What does a small yield stress do to the squeeze-out law of a thermal grease?

I model a strongly shear-thinning boron nitride paste between two parallel discs of radius R as a power-law fluid, shear stress = K × (shear rate)ⁿ, with n = 0.3. For a filled joint of thickness h under a force F, I have

F = [2πK R^(n+3)/(n+3)] · [(2n+1)/n]ⁿ · |dh/dt|ⁿ / h^(2n+1).

At constant F this gives h ∝ t^(−n/(n+1)) at late times, so the bond line thins toward zero. The derivation assumes that the paste flows under any stress, however small. Where does that assumption enter? What is the first correction if the paste has a small yield stress, and how much does it change the thickness and the thermal resistance?

Answer

A yield stress τ_y brings one new length into the problem, h_y = 2πτ_y R³/(3F), and the expansion parameter is h_y/h. To first order, the late-time thickness is your power-law result plus the constant h_y/(n+1). The correction gains in relative size as the joint thins, because at constant load the stress in the paste falls with h.

1. Premises, and what follows without a flow law

The discs are rigid and parallel, with faces at z = ±h/2, so h is the full gap. They close at the speed V = −dh/dt, starting from h = h₀ at t = 0. The paste is homogeneous, incompressible and isothermal, fills the gap, and sticks to both walls. Inertia, gravity and surface tension are left out. Take h ≪ R and use the thin-gap (lubrication) equations: the pressure p depends on the radius r but not on z, and its gradient is balanced by the shear stress, with the stresses of radial and hoop stretching left out. Pressure is measured from ambient, and p = 0 at the rim. Throughout, 0 < n ≤ 1, m = 1/n and ρ = r/R.

The radial force balance makes the magnitude τ of the shear stress linear in the distance from the midplane:

τ = 2|z|τ_w/h, with wall stress τ_w(r) = −(h/2) dp/dr.   (1)

The load is the integral of 2πrp over the radius. Integrating by parts with p(R) = 0 turns it into the integral of πr²(−dp/dr), and (1) then gives

τ_F ≡ 3Fh/(2πR³) = 3 ∫₀¹ ρ² τ_w dρ.   (2)

So τ_F is a weighted mean of the wall stress, and it is fixed by the load and the geometry whatever the flow law. At constant F it is proportional to h.

Volume conservation requires a flux q = rV/2 per unit length of circumference. The same flux is the integral of the radial velocity across the gap. Integrating that by parts, with zero velocity at the walls, gives q = 2 ∫ z γ̇ dz from 0 to h/2, where γ̇ is the magnitude of the shear rate. Changing the variable from z to τ with (1),

rV/h² = (1/τ_w²) ∫ τ γ̇(τ) dτ, from τ = 0 to τ_w.   (3)

2. Where the assumption enters

The flow law enters in (3), and that integral runs down to zero stress. Your formula follows from using γ̇ = (τ/K)^m over the whole range. The right side of (3) is then (τ_w/K)^m/(m+2), and the wall stress equals

s(r) ≡ K[(m+2) rV/h²]ⁿ = s_R ρⁿ,   (4)

where s_R is the value at the rim. The weighted mean of s, formed as in (2), is S = 3s_R/(n+3). Since m + 2 = (2n+1)/n, setting S = τ_F reproduces your force law. Solved for the speed, it reads

V₀ = A h^(m+2), with A = [(n+3)F/(2πKR³)]^m / [(m+2)R].   (5)

At constant F this integrates to the power-law thickness

h_p(t) = [h₀^(−m−1) + (m+1)At]^(−1/(m+1)).   (6)

Once h_p ≪ h₀, this goes as t^(−n/(n+1)). By (2), that late-time limit is also the limit of small stress, so it rests on the low-stress end of the flow law.

3. Dropping the assumption

Keep K, n and the premises of section 1, and use the Herschel–Bulkley law:

γ̇ = 0 for τ ≤ τ_y,
γ̇ = [(τ − τ_y)/K]^m for τ > τ_y.

The layer |z| < hτ_y/(2τ_w) is now unsheared, and the integral in (3) starts at τ_y. Keep s(r) as the abbreviation defined in (4): it is the wall stress that a paste without yield stress would need at the same speed. With w = τ_w/τ_y, the integral gives

(s/τ_y)^m = Φ(w) ≡ (w − 1)^(m+1) (w + a)/w², with a = n/(n+1).   (7)

To confirm it, note that w²Φ vanishes at w = 1 and has the derivative (m+2)w(w − 1)^m. The function Φ increases from zero for w > 1, so each s determines one wall stress.

Raise (7) to the power n and expand in x = τ_y/τ_w:

s = τ_w (1 − x)^(n+1) (1 + ax)ⁿ = τ_w (1 − cx + βx² + …),

c = (2n+1)/(n+1),
β = n(1 − n)(2n+1)/[2(n+1)²].

Inverting the series,

τ_w = s + cτ_y − βτ_y²/s + …   (8)

At a given speed, the yield stress therefore raises the wall stress by cτ_y to first order, the same amount at every radius.

Expansion (8) needs s ≫ τ_y, whereas s vanishes on the axis. The region where s < τ_y is ρ < (τ_y/s_R)^m. There the wall stress is of order τ_y, so with the weight ρ² this region contributes a term of order τ_y(τ_y/s_R)^(3m) to (2). The three terms of (8), integrated over that region, contribute at the same order. Because m ≥ 1, this is of fourth or higher order in τ_y, and we may integrate (8) over the whole disc:

τ_F = S + cτ_y − λτ_y²/S + …, with λ = 9β/(9 − n²).   (9)

Multiply by 2πR³/(3h), and write F_p for the force that your formula gives at the same h and V. To first order in τ_y,

F = F_p + (2π/3) · [(2n+1)/(n+1)] · τ_y R³/h.   (10)

The added force depends neither on the speed nor on K.

4. The correction at constant load

Define

ε = τ_y/τ_F = h_y/h, with h_y = 2πτ_y R³/(3F).

Then (9) becomes S/τ_F = 1 − cε + λε² + …, and by (4) the speed at a given gap is proportional to S^m. Hence

V/V₀ = (1 − cε + λε² + …)^m = 1 − (c/n)ε + …   (11)

A fraction cε of the load goes into the added force, and shear thinning multiplies the effect on the speed by 1/n. For n = 0.3, c = 1.23 and c/n = 4.10. For n = 1 both equal 3/2.

To first order, dt = −(1 + mc h_y/h) dh/(A h^(m+2)). Integrating, and using c = (m+2)/(m+1),

(m+1)At = h^(−m−1) (1 + m h_y/h) − h₀^(−m−1) (1 + m h_y/h₀).   (12)

Put h = h_p + δ and linearise in δ and h_y. The zeroth-order terms cancel by (6), leaving

(m+1) δ h_p^(−m−2) = m h_y [h_p^(−m−2) − h₀^(−m−2)].

Since m/(m+1) = 1/(n+1), the corrected thickness is

h = h_p + [h_y/(n+1)] · [1 − (h_p/h₀)^((2n+1)/n)].   (13)

The correction starts at zero and saturates. In the range h_y ≪ h_p ≪ h₀,

h = h_p(t) + h_y/(n+1).   (14)

The next term measures the error of (14). Keeping ε² in (11) gives

V₀/V = 1 + mcε + m[(m+1)c²/2 − λ]ε².

For h ≪ h₀, the time integration multiplies the term in ε^j by (m+1)/(m+1+j), so that

h_p^(−m−1) = h^(−m−1) (1 + mε + bε²),

b = m(m+1)[(m+1)c²/2 − λ]/(m+3).

Raising this to the power −1/(m+1) gives h_p = h[1 − ε/(n+1) − gε²], where

g = [n(2n+1)/(n+1)² − λ]/(3n+1).

The term following (14) is therefore g h_y²/h_p. For your n the first-order coefficient is 1/(n+1) = 0.769, and the second-order coefficient is g = 0.0966.

5. The solution without expansion

The same model can be reduced to integrals. Let W be the value of w at the rim. Because s^m is proportional to r, (7) gives ρ = Φ(w)/Φ(W). Inserting this in (2) and integrating by parts,

H ≡ h/h_y = W − ∫ [Φ(w)/Φ(W)]³ dw, from w = 1 to W.   (15)

This fixes W for each thickness. At the rim, (4) and (7) give V = h²(τ_y/K)^m Φ(W)/[(m+2)R]. For h₀ > h_y, the time to reach a thickness h is then

t = (m+2)(R/h_y)(K/τ_y)^m ∫ dH/[H² Φ(W)], from H = h/h_y to h₀/h_y.   (16)

As W approaches 1, Φ becomes proportional to (W − 1)^(m+1), and (15) gives H − 1 ≈ (W − 1)(3m+3)/(3m+4). The speed thus vanishes as (h − h_y)^(m+1), which integrates to h − h_y ∝ t^(−n).

So h_y is the limiting thickness of the model joint. Extending (14) to infinite time would give h_y/(n+1), which lies below that limit; the condition h_y ≪ h_p excludes this extension.

6. Size of the correction for n = 0.3

Take a joint with R = 10 mm, F = 50 N and h₀ = 200 µm. For the paste, assume K = 500 Pa·sⁿ, τ_y = 200 Pa and a thermal conductivity k = 4 W/(m·K). These three are assumed parameters of a model paste, and the results below belong to that model. They give

h_y = 8.38 µm and h_y/(n+1) = 6.44 µm.

Force and speed. At h = 50 µm the mean wall stress is τ_F = 1190 Pa, so ε = 0.168. The added force in (10) is 20.6 % of the load. The unexpanded solution gives V/V₀ = 0.469. The first-order force law, solved for the speed without further expansion, gives (1 − cε)^m = 0.463. The linearised form at the right of (11) gives 0.313. It is the poorer estimate because it needs (c/n)ε ≪ 1, and here (c/n)ε = 0.687.

Thickness. In each row below, t is the time at which the unexpanded solution, (15) and (16) evaluated numerically, reaches the thickness in the first column. The last two columns are the predictions of (6) and (13) at that same time.

h, unexpanded | t | power law (6) | first order (13)
100 µm | 0.626 s | 93.6 µm | 99.9 µm
50 µm | 18.1 s | 43.4 µm | 49.9 µm
30 µm | 269 s | 23.3 µm | 29.7 µm
20 µm | 3210 s | 13.2 µm | 19.6 µm

The power law is too thin by 6.4 % in the first row and by 34 % in the last. With the first correction, the shortfalls are 0.06 % and 2.0 %. In the second row the remaining difference is 0.14 µm, to be compared with the second-order term g h_y²/h_p = 0.16 µm. Changing K rescales all times by the same factor and leaves the three thickness columns unchanged.

The plot below shows the thickness against time on logarithmic axes for this joint, with n = 0.3, F = 50 N and τ_y = 200 Pa; the points are the four unexpanded results of the table. The power law (6) becomes a straight line of slope −n/(n+1) and heads toward zero with no regard for the limiting thickness h_y = 8.38 µm. The first-order curve (13) stays close to the points and bends away from that line, because the added thickness, which saturates at 6.44 µm, is a growing share of the gap.

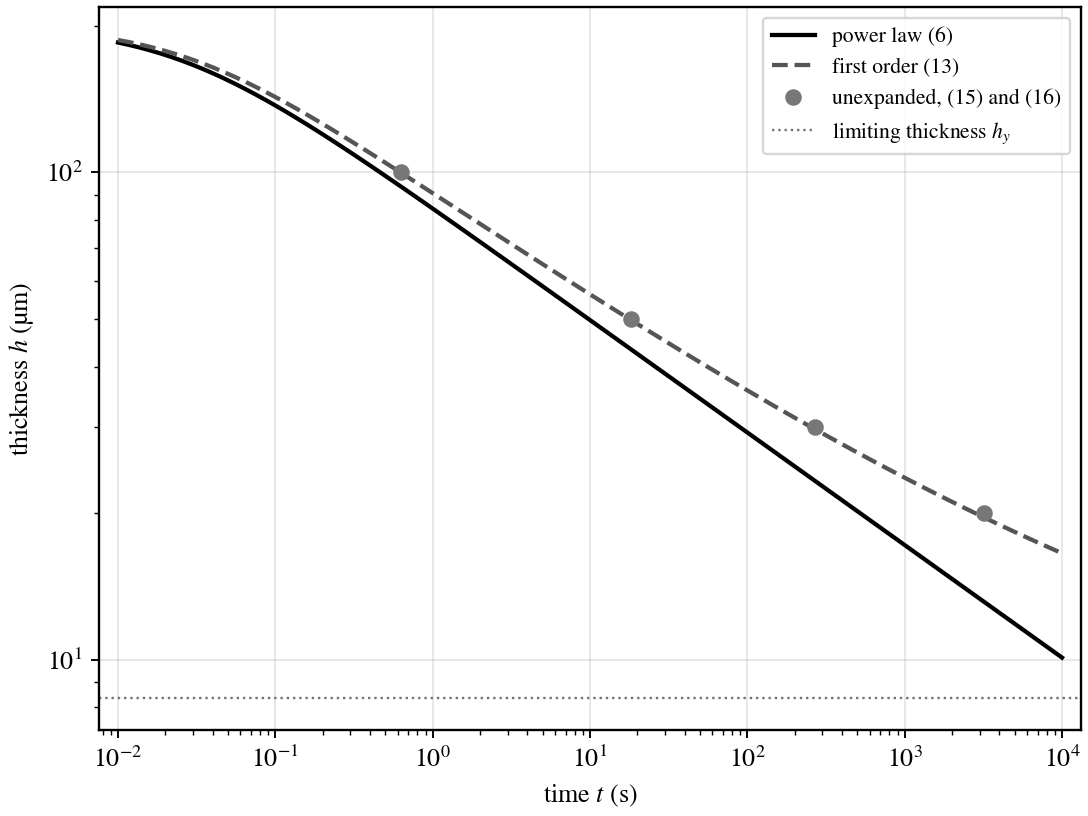

Pressing time. Your formula predicts that the joint reaches 30 µm after 90.1 s. With the yield stress it takes 269 s, longer by a factor of 2.99.

Apparent exponent. Differentiating (14), with h_p ∝ t^(−n/(n+1)), gives

−d ln h/d ln t = [n/(n+1)] · [1 − h_y/((n+1)h)].

At h = 30 µm this slope is 0.181, against n/(n+1) = 0.231 without a yield stress. Reading it as the slope of a pure power law would give a flow index of 0.22 in place of 0.3.

Thermal resistance. For one-dimensional conduction across the layer, the paste itself has a resistance per unit area of h/k, with the resistances of its two interfaces counted separately. By (14), the yield stress adds

h_y/[(n+1)k] = 2πτ_y R³/[3(n+1)Fk] = 1.61 mm²·K/W.

At the time of the third row, the power law gives h_p/k = 5.83 mm²·K/W, so the first correction raises the predicted resistance by 28 %. Within the range of (14), this addition is independent of K and of the pressing time, and it is inversely proportional to the load.